# Random telegraph noise in a filament: spectrum and amplitude

**Student:** My model TaO$_x$ cell stores analog levels, and its read current jumps between two values. What must I assume to get a spectrum?

**Lecturer:** One defect with two charge states, under a constant read voltage $V$. In state 1 it is uncharged and the current is high. In state 2 it is charged and the current is lower by $\Delta I$. In a short time $dt$ the defect leaves state 1 with probability $dt/t_1$ and state 2 with probability $dt/t_2$. These rates depend neither on time nor on the history, and the process is stationary.

**Student:** Are $t_1$ and $t_2$ then the mean dwell times?

**Lecturer:** Yes. The probability of still being in state 1 after a time $t$ obeys $dq/dt=-q/t_1$, so $q=e^{-t/t_1}$. The mean dwell time is $\int_0^\infty q\,dt=t_1$. The same holds for state 2.

**Student:** Two exponentials, then. Why should the noise have a single time constant?

**Lecturer:** Let $P(\theta)$ be the probability of finding state 1 at a lag $\theta\ge 0$ after state 1 was found. Losses and gains give

$$\frac{dP}{d\theta}=-\frac{P}{t_1}+\frac{1-P}{t_2},\qquad P(0)=1 .$$

The coefficient of $P$ is minus the sum of the two rates, so define

$$\frac1\tau=\frac1{t_1}+\frac1{t_2}.$$

The steady solution is $p=t_1/(t_1+t_2)$. The deviation from it decays at the rate $1/\tau$, hence

$$P(\theta)=p+(1-p)e^{-\theta/\tau}.$$

Write the current as $I(t)=I_2+\Delta I\,n(t)$, where $I_2$ is the current in state 2, and $n=1$ in state 1 and $n=0$ in state 2. The product $n(t)n(t+\theta)$ is 1 if state 1 is found at both times, which has probability $pP(\theta)$. Subtracting the squared mean $p^2$ gives the autocovariance

$$C(\theta)=\Delta I^2\,[pP(\theta)-p^2]=\Delta I^2\,p(1-p)\,e^{-|\theta|/\tau}.$$

Stationarity makes it even in $\theta$.

## The spectrum

**Student:** I never know whether the prefactor is 2 or 4.

**Lecturer:** That depends on the convention. I use the one-sided spectral density, defined for $f\ge0$, whose integral over $f$ is the variance. The autocovariance is integrable, so the Wiener–Khinchin theorem gives

$$S(f)=4\int_0^\infty C(\theta)\cos(2\pi f\theta)\,d\theta
=\frac{4\,\Delta I^2\,p(1-p)\,\tau}{1+(2\pi f\tau)^2}.$$

Here I used $\int_0^\infty e^{-\theta/\tau}\cos(\omega\theta)\,d\theta=\tau/(1+\omega^2\tau^2)$. Next,

$$p(1-p)=\frac{t_1t_2}{(t_1+t_2)^2}=\frac{\tau}{t_1+t_2}.$$

Insert this and divide numerator and denominator by $\tau^2$:

$$\boxed{S(f)=\frac{4\,\Delta I^2}{(t_1+t_2)\left[(1/t_1+1/t_2)^2+(2\pi f)^2\right]}}$$

**Student:** Can I check the 4 without trusting the theorem?

**Lecturer:** Integrate over frequency. Since $\int_0^\infty df/[\tau^{-2}+(2\pi f)^2]=\tau/4$, the area is $\Delta I^2\,\tau/(t_1+t_2)=\Delta I^2\,p(1-p)$. That is the variance of a two-valued signal, as the convention demands.

## The amplitude

**Student:** The spectrum leaves $\Delta I$ free. Why should it depend on the stored level?

**Lecturer:** We need a geometry. Take an ohmic cylindrical filament of length $L$, cross-section $A$ and resistivity $\rho$. With the defect uncharged,

$$R=\frac{\rho L}{A}.$$

When charged, the defect removes all carriers from a cross-section $s<A$ over a length $l<L$. The rest keeps its resistivity. I also take the current density as uniform over the conducting part of each slice, so slices add in series:

$$R+\Delta R=\frac{\rho(L-l)}{A}+\frac{\rho l}{A-s}.$$

**Student:** So I subtract $R$?

**Lecturer:** Yes:

$$\Delta R=\rho l\left(\frac1{A-s}-\frac1A\right)=\frac{\rho l s}{A(A-s)},\qquad
\boxed{\frac{\Delta R}{R}=\frac lL\,\frac{s}{A-s}}$$

**Student:** There is no $R$ on the right. Where is the resistance scaling?

**Lecturer:** It enters through the way levels are programmed. Suppose a level is set by changing $A$, with $\rho$, $L$, $l$ and $s$ fixed. Then $A=\rho L/R$. With $R_*=\rho L/s$, we have $s/A=R/R_*$ and

$$\frac{\Delta R}{R}=\frac lL\,\frac{R/R_*}{1-R/R_*}.$$

For $R\ll R_*$ the denominator tends to 1, leaving

$$\frac{\Delta R}{R}\simeq\frac{l\,s}{\rho L^2}\,R .$$

**Student:** And if I programmed the level through $\rho$ instead, at fixed $A$?

**Lecturer:** With $l$ and $s$ still fixed, the boxed ratio would stay constant. The linear law belongs to levels set by the cross-section.

**Student:** Does it stay linear until the filament is fully depleted?

**Lecturer:** No. The full expression exceeds the linear one by the factor $1/(1-R/R_*)$, which grows as $R$ approaches $R_*$. To locate $R_*$, put the defect on the axis and let it deplete a cylinder whose radius is the screening length $\lambda$ and whose length is $l=2\lambda$. Then $s=\pi\lambda^2$. For a filament of radius $a$, $R/R_*=s/A=(\lambda/a)^2$, so full depletion is reached at $a=\lambda$. There $\Delta R/R$ diverges, and the derivation covers $a>\lambda$.

The two curves run together at small $R/R_*$ and separate as $R$ approaches $R_*$; at $R=R_*/2$ the full expression is already twice the linear one. Plotted is the relative step $\Delta R/R$ in units of $l/L$ against $R/R_*$, on logarithmic axes, for levels set by $A$ with $\rho$, $L$, $l$ and $s$ fixed.

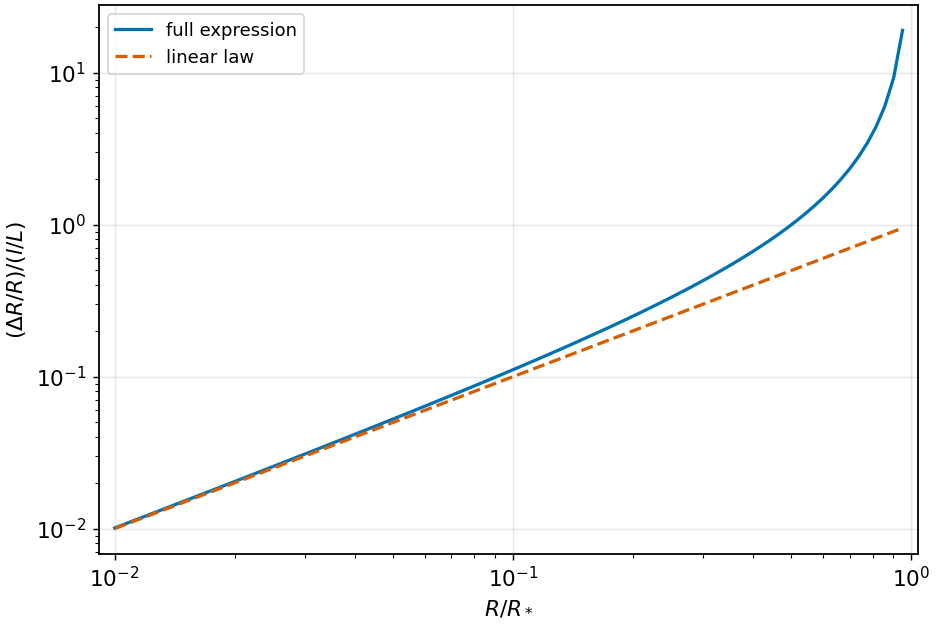

## From resistance to current

**Student:** I read current. Is $\Delta I/I$ simply $\Delta R/R$?

**Lecturer:** To first order in a small step, yes. Without that restriction, let $G=1/R$ and let $\Delta G$ be the drop in conductance on charging:

$$\Delta G=\frac1R-\frac1{R+\Delta R}=G\,\frac{\Delta R/R}{1+\Delta R/R}.$$

Insert the boxed ratio and $G=A/(\rho L)$:

$$\Delta G=\frac{A}{\rho L}\,\frac{ls}{L(A-s)+ls}
=\frac{ls}{\rho L^2}\,\frac{1}{1-\dfrac{s}{A}\left(1-\dfrac lL\right)},\qquad \Delta I=V\,\Delta G .$$

**Student:** For a wide filament the last fraction tends to 1. Then the current step does not depend on the level at all!

**Lecturer:** Right. For $s\ll A$ the step $\Delta I$ tends to the constant $Vls/(\rho L^2)$, while $I=V/R$ falls as $R$ rises. That is the linear growth of the relative noise. With fixed dwell times, $S(f)$ then becomes independent of $R$, and $S(f)/I^2$ grows as $R^2$. As $A$ shrinks towards $s$, $\Delta G$ rises and tends to $G$: charging the defect switches the whole current off.

**Student:** Could I filter the jumps away?

**Lecturer:** Partly. Let an ideal low-pass filter pass the frequencies below $B$ unchanged and block the rest. With $x=2\pi f\tau$, the remaining variance is

$$\sigma_B^2=\int_0^B S\,df=\Delta I^2\,p(1-p)\,\frac2\pi\arctan(2\pi B\tau).$$

## Numerical illustration: levels in a model TaO$_x$ cell

**Student:** Then how many levels does one such defect leave me?

**Lecturer:** Take a model filament with these assumed parameters: $\rho=$ 0.001 Ω cm, $L=$ 10 nm, $\lambda=$ 1 nm, $t_1=$ 2 ms and $t_2=$ 1 ms. The geometry gives $l=$ 2.0 nm and $R_*=$ 3.18 × 10⁴ Ω. We read at 0.1 V and use levels from 2000 Ω to 10000 Ω, each resistance referring to the uncharged defect.

| $R$ (Ω) | $a$ (nm) | $\Delta R/R$, linear (%) | $\Delta R/R$, full (%) | $\Delta G$ (µS) |
|---|---|---|---|---|
| 2000 | 3.99 | 1.26 | 1.34 | 6.62 |
| 5000 | 2.52 | 3.14 | 3.73 | 7.19 |
| 10000 | 1.78 | 6.28 | 9.16 | 8.39 |

**Student:** All three radii exceed $\lambda$, so the formulas apply. What separates two levels?

**Lecturer:** Let each read be so short that it catches the defect in one state, and let there be no other noise. A level then returns $G$ or $G-\Delta G$. It stays clear of the next lower level if their spacing exceeds $\Delta G$. Since $\Delta G$ grows as $G$ falls, its value at 10000 Ω covers the whole window. The window is 400 µS wide, so 48 evenly spaced levels fit under this criterion.

**Student:** And with a slow read at the highest resistance?

**Lecturer:** There $\Delta I=$ 0.839 µA, the low-frequency plateau is $S(0)=$ 417 nA²/Hz, and the unfiltered rms noise is 0.396 µA. An ideal filter with $B=$ 10 Hz lowers the rms noise to 0.0646 µA. In this model, the geometry sets the relative step $\Delta I/I$, and the dwell times with the bandwidth set how much of it survives the read.